**Crossover equations for an electron-hole condensate in three dimensions**

**Premises and conventions**

A bulk direct-gap semiconductor of volume V holds equal densities n of electrons and holes at zero temperature, and recombination is left out. Both bands are isotropic and parabolic, with masses m_e and m_h, and one spin state is occupied in each. Electron energies count upward from the conduction-band minimum, hole energies downward from the valence-band maximum. The quasi-chemical potentials are μ_e and μ_h. Define

m = 2m_e m_h/(m_e + m_h), M = m_e + m_h, μ = (μ_e + μ_h)/2,
ε_k = ħ²k²/(2m), ξ_k = ε_k − μ.

Then ε_k is the mean of the electron and hole kinetic energies at wavevector k. The Fermi wavevector and energy are defined by n = k_F³/(6π²) and E_F = ħ²k_F²/(2m).

The interaction is modelled as a short-range electron-hole attraction with matrix element −g/V, g > 0, between pair states of relative wavevector below a cutoff K. The limit K → ∞ is taken at fixed scattering length a. Like carriers share one spin state, so the Pauli principle removes a contact interaction between them. The many-body state is restricted to the pair form

|Ψ⟩ = ∏_k (u_k + v_k e†_k h†_−k)|0⟩, u_k = cos θ_k, v_k = sin θ_k.

**Step 1. The bare coupling in terms of a**

The reduced mass of a pair is m/2, so its relative kinetic energy is 2ε_k. With the sign convention that a weak attraction has a < 0, the zero-energy T-matrix is T = 4πħ²a/m. The Lippmann-Schwinger equation for the constant matrix element reads

T = −g + gPT, P = (1/V) Σ_{k<K} 1/(2ε_k) = mK/(2π²ħ²).

Division by gT gives

1/g = P − m/(4πħ²a). (1)

Hence g → 0 as K → ∞ at fixed a.

For a > 0 there is a bound pair. Its Schrödinger equation, (2ε_k + E_b)φ_k = (g/V) Σ_k′ φ_k′, requires 1/g = (1/V) Σ 1/(2ε_k + E_b). Put E_b = ħ²κ²/m and use (1):

m/(4πħ²a) = (m/(2π²ħ²)) ∫₀^∞ κ²/(k² + κ²) dk = mκ/(4πħ²).

So κ = 1/a and E_b = ħ²/(ma²).

**Step 2. Minimising the energy**

The expectation value of H − μ_e N_e − μ_h N_h in |Ψ⟩ contains the kinetic part, the pair part and a Hartree part. The Hartree part has magnitude at most g n²V, which vanishes with g at fixed n. What remains is

Ω = Σ 2ξ_k v_k² − (g/V) S², S = Σ u_k v_k.

The individual masses have dropped out: Ω contains the sum of the two single-particle energies, hence m alone. For any S ≥ 0,

−(g/V) S² = min over Δ of (VΔ²/g − 2ΔS),

with the minimum at Δ = gS/V. At fixed Δ each k then contributes

ξ_k(1 − cos 2θ_k) − Δ sin 2θ_k.

This is ξ_k minus the scalar product of (ξ_k, Δ) with a unit vector. It is smallest when the two vectors are parallel:

cos 2θ_k = ξ_k/E_k, sin 2θ_k = Δ/E_k, E_k = √(ξ_k² + Δ²).

Therefore v_k² = (1 − ξ_k/E_k)/2, and

Ω(Δ) = VΔ²/g + Σ(ξ_k − E_k).

Its derivative with respect to Δ² is V/g − Σ 1/(2E_k), which increases with Δ². A zero at Δ > 0 is thus the global minimum within the pair states:

1/g = (1/V) Σ_{k<K} 1/(2E_k).

Inserting (1) and letting K → ∞ gives the gap equation; the sum of v_k² gives the density:

−m/(4πħ²a) = ∫ d³k/(2π)³ [1/(2E_k) − 1/(2ε_k)], (2)
n = ∫ d³k/(2π)³ (1/2)(1 − ξ_k/E_k). (3)

The integrand of (2), including the factor k², falls as 1/k² at large k, so the integral converges.

**Step 3. Dimensionless form**

Let x = k/k_F, s = μ/E_F, d = Δ/E_F and e = √((x² − s)² + d²). With k_F³/E_F = 2mk_F/ħ², equations (2) and (3) become

π/(2k_F a) = ∫₀^∞ [1 − x²/e] dx, (4)
2/3 = ∫₀^∞ x²[1 − (x² − s)/e] dx. (5)

Put x = √d y, r = s/d = μ/Δ and w = √((y² − r)² + 1). Define

G(r) = ∫₀^∞ [1 − y²/w] dy = ∫₀^∞ (1 + r² − 2ry²)/[w(w + y²)] dy,
Q(r) = ∫₀^∞ y²[1 − (y² − r)/w] dy = ∫₀^∞ y²/[w(w + y² − r)] dy.

The second forms follow from w² = y⁴ − 2ry² + r² + 1 and w² − (y² − r)² = 1. Then

d = [2/(3Q(r))]^(2/3), s = rd, π/(2k_F a) = √d G(r). (6)

Each r gives one point of the crossover.

**Step 4. BCS limit: r → +∞**

Let δ = Δ/μ = 1/r and x = √s z. Equation (4) becomes π/(2k_F a) = −√s J(δ), with

J(δ) = ∫₀^∞ [z²/√((z² − 1)² + δ²) − 1] dz.

Cut out the interval |z − 1| < η, with δ ≪ η ≪ 1. Outside it δ may be set to zero:

∫₀^(1−η) [1/(1 − z²) − 2] dz + ∫_(1+η)^∞ dz/(z² − 1) = ln(2/η) − 2 + O(η).

Inside it put z = 1 + t, so that z² − 1 = 2t to leading order:

∫_(−η)^η dt/√(4t² + δ²) = arsinh(2η/δ) → ln(4η/δ).

The remaining terms inside are O(η). In the sum η cancels when δ → 0 is taken first and η → 0 second:

J(δ) = ln(8/δ) − 2 + o(1).

It remains to fix s. In (5) the occupation factor differs from its step-function value by at most the smaller of 1 and δ²/[2(z² − 1)²]. The shell of width of order δ around z = 1 contributes O(δ), and so does the rest. Hence s^(3/2)[2/3 + O(δ)] = 2/3, that is s = 1 + O(d). Since d ln(1/d) → 0, replacing s by 1 leaves the limit unchanged. As J > 0 here, a is negative, and π/(2k_F|a|) = ln(8/d) − 2 + o(1). Therefore

μ → E_F, Δ → (8/e²) E_F exp[−π/(2k_F|a|)],

where e in the prefactor is the base of natural logarithms.

**Step 5. BEC limit: r → −∞**

Write s = −b². Now x² − s = x² + b² ≥ b², so the integrands can be expanded in d²/(x² + b²)² ≤ 1/r². Equation (5) gives to leading order

2/3 = (d²/2) ∫₀^∞ x²/(x² + b²)² dx = πd²/(8b), so d² = 16b/(3π). (7)

Hence d/b² falls as b^(−3/2), and r → −∞ means b → ∞. Equation (4) gives, to first order in d²,

π/(2k_F a) = ∫₀^∞ b²/(x² + b²) dx + (d²/2) ∫₀^∞ x²/(x² + b²)³ dx = πb/2 + πd²/(32b³).

With q = 1/(k_F a) and (7), this is q = b + 1/(3πb²). Inversion yields b = q − 1/(3πq²) and

s = −b² = −q² + 2/(3πq) (8)

to this order. The leading terms of (7) and (8) are

μ → −ħ²/(2ma²) = −E_b/2, Δ → E_F √(16/(3πk_F a)).

The second term of (8) gives the interaction between bound pairs. Multiply (8) by 2E_F, add E_b and use k_F³ = 6π²n:

2μ + E_b = 4E_F k_F a/(3π) = 4πħ²an/m.

A dilute Bose gas of density n and particle mass M has the mean-field chemical potential 4πħ²a_B n/M. Comparison defines the pair-pair scattering length of this theory:

a_B = aM/m = a(m_e + m_h)²/(2m_e m_h).

For m_e = m_h it equals 2a.

**Step 6. Unitarity: 1/a = 0**

By (6), G(r) = 0. The numerical root is r = 0.860, and (6) then gives

μ = 0.591 E_F, Δ = 0.686 E_F.

μ/E_F and Δ/E_F from the full equations (6) are plotted against 1/(k_F a); in these units no other parameter remains to be fixed. From the BCS side to the BEC side μ falls and Δ rises, both smoothly through unitarity. The chemical potential changes sign only at 1/(k_F a) = 0.553, where a bound pair already exists.

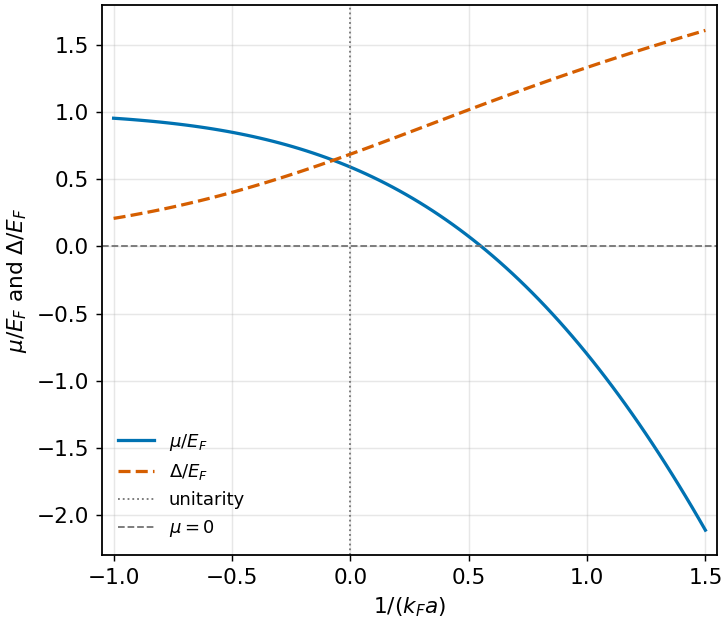

**Numerical illustration**

Take a model direct-gap semiconductor with pair density n = 10¹⁶ cm⁻³. The assumed masses are m_e = 0.1 and m_h = 0.4 free-electron masses, and the assumed electron-hole scattering length is a = 5 nm. All results below belong to this model.

The definitions give m = 0.160 free-electron masses, k_F = 0.0840 nm⁻¹, E_F = 1.68 meV and k_F a = 0.420. The bound pair has E_b = 19.0 meV.

Solving π/(2k_F a) = √d G(r) with d from (6) gives r = −2.77, hence s = −5.58 and d = 2.01. In energy units the full solution and the BEC expressions are:

- Chemical potential: μ = −9.38 meV from the full equations; −9.38 meV from (8).
- Gap parameter: Δ = 3.38 meV from the full equations; 3.38 meV from E_F √(16/(3πk_F a)).
- Pair interaction shift: 2μ + E_b = 0.298 meV from the full equations; 0.299 meV from 4πħ²an/m.

The mean-field pair-pair scattering length is a_B = 15.6 nm. Since μ is negative, it lies below the mean band edge from which ε_k is counted, and v_k² = (1 − ξ_k/E_k)/2 stays below 1/2 at every k. The model condensate therefore has no Fermi surface and lies on the BEC side of μ = 0.